# Bond-valence parameters from an Sb–O–Sb bridge

An oxygen that bridges two Sb(V) centres lengthens its bonds when a third Sb(V) centre attaches to it. In the bond-valence model, the length before and the length after fix both parameters of the Sb–O bond. This page infers the parameters from such a pair of lengths, carries the errors of the data through, and tests the result on a bridge whose oxygen sits off centre.

## Model and conventions

The label $\mu_n$ means that the oxygen is bonded to $n$ antimony atoms. $R$ is an Sb–O distance, and $s$ is the valence of that bond, a positive pure number:

$$s=\exp\!\left(\frac{R_0-R}{b}\right),\qquad b>0 .$$

The length $R_0$ belongs to a bond of valence 1. The length $b$ sets how fast the valence falls as the bond stretches.

The premises are:

1. The oxygen has no bonds other than those to Sb(V).
2. The valences of its bonds add up to 2, the magnitude of the oxide charge number.
3. The same $R_0$ and $b$ hold for every Sb–O bond on this page.

If the $n$ bonds are equivalent, each has valence $2/n$. Setting $s=2/n$ and taking the logarithm gives the length rule

$$R_n=R_0+b\ln\frac n2 .$$

For $n=2$ the logarithm vanishes, so $R_2=R_0$. For $n=3$ the bond is longer by

$$R_3-R_2=b\,\ell,\qquad \ell=\ln\frac32 .$$

## The problem

The following values are made for this exercise. They are rounded to a grid of 0.01 Å.

| Fragment | Quantity | Value (Å) |
|---|---|---|
| Symmetric $\mu_2$ bridge | $R_2$ | 1.95 |
| Symmetric $\mu_3$ bridge | $R_3$ | 2.10 |
| Off-centre $\mu_2$ bridge | $R_p$, held fixed | 1.85 |
| Off-centre $\mu_2$ bridge | $R_q$, relaxed | 2.08 |

In the off-centre bridge, one bond is held at $R_p$ by a constraint, and this length is treated as free of error. Before rounding, each of the other three lengths has an independent scatter of standard deviation 0.008 Å, also given for the exercise.

**Find** $R_0$ and $b$ from the two symmetric bridges, with their standard errors. Then decide whether the off-centre bridge agrees with them.

## Step 1: infer the parameters

The length rule for $n=2$ and $n=3$ is a pair of linear equations. Its solution is

$$R_0=R_2,\qquad b=\frac{R_3-R_2}{\ell}.$$

The data give

- $R_0$ = 1.95 Å
- $b$ = 0.370 Å

Two lengths determine two parameters, so there is no residual at this stage. Any pair with $R_3>R_2$ would yield a positive $b$ and reproduce itself. A test of the model therefore needs the third length, which Step 4 uses.

## Step 2: error of one length

Let $\delta$ be the rounding grid and $u$ the scatter. Take the rounding error to be uniform between $-\delta/2$ and $\delta/2$ and independent of the scatter. Its variance is

$$\frac1\delta\int_{-\delta/2}^{\delta/2}x^2\,dx=\frac{\delta^2}{12}.$$

Variances of independent errors add, so one reported length has the standard error

$$\sigma=\sqrt{u^2+\frac{\delta^2}{12}} .$$

Here $\sigma$ = 0.00850 Å.

## Step 3: errors of the parameters

Let $e_2$ and $e_3$ be the errors of $R_2$ and $R_3$. Because the solution is linear in the data, the parameter errors follow without an expansion:

$$\Delta R_0=e_2,\qquad \Delta b=\frac{e_3-e_2}{\ell}.$$

Suppose that both errors have standard deviation $\sigma$ and correlation coefficient $\rho$. Then

$$\sigma_{R_0}=\sigma,\qquad \sigma_b=\frac{\sigma\sqrt{2(1-\rho)}}{\ell},\qquad \operatorname{cov}(R_0,b)=-\frac{(1-\rho)\,\sigma^2}{\ell}.$$

The errors in this exercise are independent, so $\rho=0$. The results are

- $R_0$ = 1.950 Å with standard error 0.009 Å
- $b$ = 0.370 Å with standard error 0.030 Å

The relative standard error of $b$ is 8.0 %. The division by $\ell$, which is smaller than 1, magnifies the error of the length difference.

Three consequences help when you read such a fit.

**The parameters are correlated.** For $\rho=0$, dividing the covariance by both standard errors gives a correlation coefficient of $-1/\sqrt2$. If only $R_2$ is too long, $R_0$ comes out too large and $b$ too small.

**A shared offset cancels in $b$.** If both lengths are too long by the same amount $c$, then $e_2=e_3=c$. This shifts $R_0$ by $c$ and leaves $b$ unchanged. A shared scale factor does not cancel: multiplying both lengths by $1+\kappa$ multiplies both $R_0$ and $b$ by $1+\kappa$.

**Rounding alone has a hard bound.** Each rounding error is at most $\delta/2$ in magnitude. The worst case has opposite signs, so rounding can move $b$ by at most $\delta/\ell$, which is 0.025 Å here.

## Step 4: test on the off-centre bridge

The off-centre oxygen still has two bonds, with valences $s_p$ and $s_q$. Premise 2 requires $s_p+s_q=2$, so

$$s_p=\exp\!\left(\frac{R_0-R_p}{b}\right),\qquad s_q=2-s_p,\qquad R_q=R_0-b\ln s_q .$$

A solution exists if $s_p<2$, that is, if $R_p>R_0-b\ln2$. The inferred parameters give $s_p$ = 1.31 and $s_q$ = 0.690. The predicted length of the relaxed bond is 2.087 Å.

### Error of the prediction

With $R_p$ fixed, differentiate $s_p+s_q=2$. Since $\ln s=(R_0-R)/b$, each valence changes by

$$ds=\frac{s}{b}\left(dR_0-dR-\ln s\,db\right).$$

Adding the two changes and setting the sum to zero gives

$$dR_q=D_0\,dR_0+D_b\,db,$$

$$D_0=\frac{2}{s_q},\qquad D_b=-\frac{s_p\ln s_p+s_q\ln s_q}{s_q}.$$

Now insert $dR_0=e_2$ and $db=(e_3-e_2)/\ell$:

$$dR_q=\left(D_0-\frac{D_b}{\ell}\right)e_2+\frac{D_b}{\ell}\,e_3 .$$

The errors $e_2$ and $e_3$ are independent, so to first order the standard error of the prediction is

$$\sigma_\mathrm{pred}=\sigma\sqrt{\left(D_0-\frac{D_b}{\ell}\right)^2+\left(\frac{D_b}{\ell}\right)^2}.$$

The numbers are $D_0$ = 2.90, $D_b$ = −0.142 and $\sigma_\mathrm{pred}$ = 0.028 Å.

Writing the result in terms of $e_2$ and $e_3$ takes the correlation of $R_0$ and $b$ into account. If you added the contributions of $R_0$ and $b$ as though they were independent, you would get 0.025 Å, which is too small. The sign follows from the convexity of $x\ln x$. The mean of $s_p$ and $s_q$ is 1, where $x\ln x$ vanishes, so $s_p\ln s_p+s_q\ln s_q\ge0$ and $D_b\le0$. With the negative covariance, the omitted term $2D_0D_b\operatorname{cov}(R_0,b)$ is then non-negative.

### Comparison

The reported $R_q$ is 2.08 Å. It lies 0.0075 Å below the prediction. The reported length has its own independent error $\sigma$, so the difference has the standard error

$$\sigma_\mathrm{diff}=\sqrt{\sigma_\mathrm{pred}^2+\sigma^2},$$

which is 0.029 Å. The difference is smaller than this, so the off-centre bridge agrees with the inferred parameters within one standard error.

At fixed $R_0$, a change of $b$ by its standard error moves the predicted $R_q$ by 0.0042 Å to first order. That is less than the error $\sigma$ of the reported length itself.

The two lengths also show a feature of the model that needs no fitted $b$. For two positive valences with sum 2, the product $s_ps_q$ is at most 1. Therefore

$$R_p+R_q=2R_0-b\ln(s_ps_q)\ge2R_0 .$$

Moving the oxygen off centre lengthens one bond by at least as much as it shortens the other. In the data, $R_p+R_q$ exceeds $2R_2$ by 0.030 Å.

The predicted $R_q$ climbs ever more steeply as $R_p$ is shortened, pulling away from the lower bound $2R_0-R_p$, which it meets only at the symmetric bridge. Both curves are drawn against $R_p$ with $R_0$ = 1.95 Å held fixed, and the prediction also uses the fixed value $b$ = 0.370 Å. The reported pair of lengths lies between them, closer to the prediction.

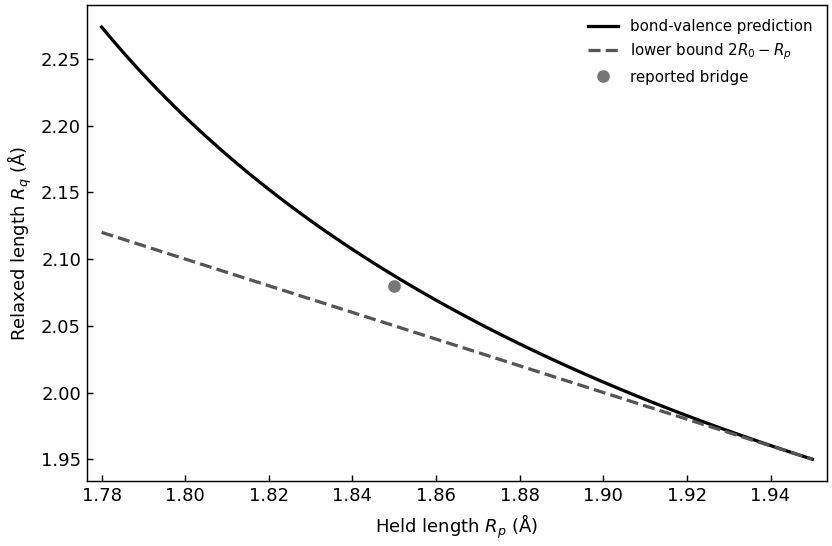

## Step 5: plan a better determination

Suppose you want a relative standard error of 2 % in $b$, using one length of each kind with independent errors. Let $t$ be this target as a fraction. Setting $\sigma_b=t\,b$ in the result of Step 3 gives

$$\sigma_\mathrm{max}=\frac{t\,b\,\ell}{\sqrt2}=\frac{t\,(R_3-R_2)}{\sqrt2}.$$

For the inferred parameters, $\sigma_\mathrm{max}$ = 0.0021 Å. The rounding contribution $\delta/\sqrt{12}$ is already 0.0029 Å, which is larger. Reducing the scatter while keeping the grid therefore cannot reach the target. The lengths must be reported on a grid finer than $\sqrt{12}\,\sigma_\mathrm{max}$ = 0.0073 Å, with a scatter small enough to keep the total $\sigma$ within $\sigma_\mathrm{max}$.

## Answer

| Quantity | Value (Å) | Standard error (Å) |
|---|---|---|
| $R_0$ | 1.950 | 0.009 |
| $b$ | 0.370 | 0.030 |
| $R_3-R_2=b\ln(3/2)$ | 0.150 | 0.012 |
| Predicted $R_q$ | 2.087 | 0.028 |

These parameters belong to the made-up data set and rest on the three premises above. The symmetric $\mu_2$ bridge supplies $R_0$, the step from $\mu_2$ to $\mu_3$ supplies $b$, and the off-centre bridge is consistent with both.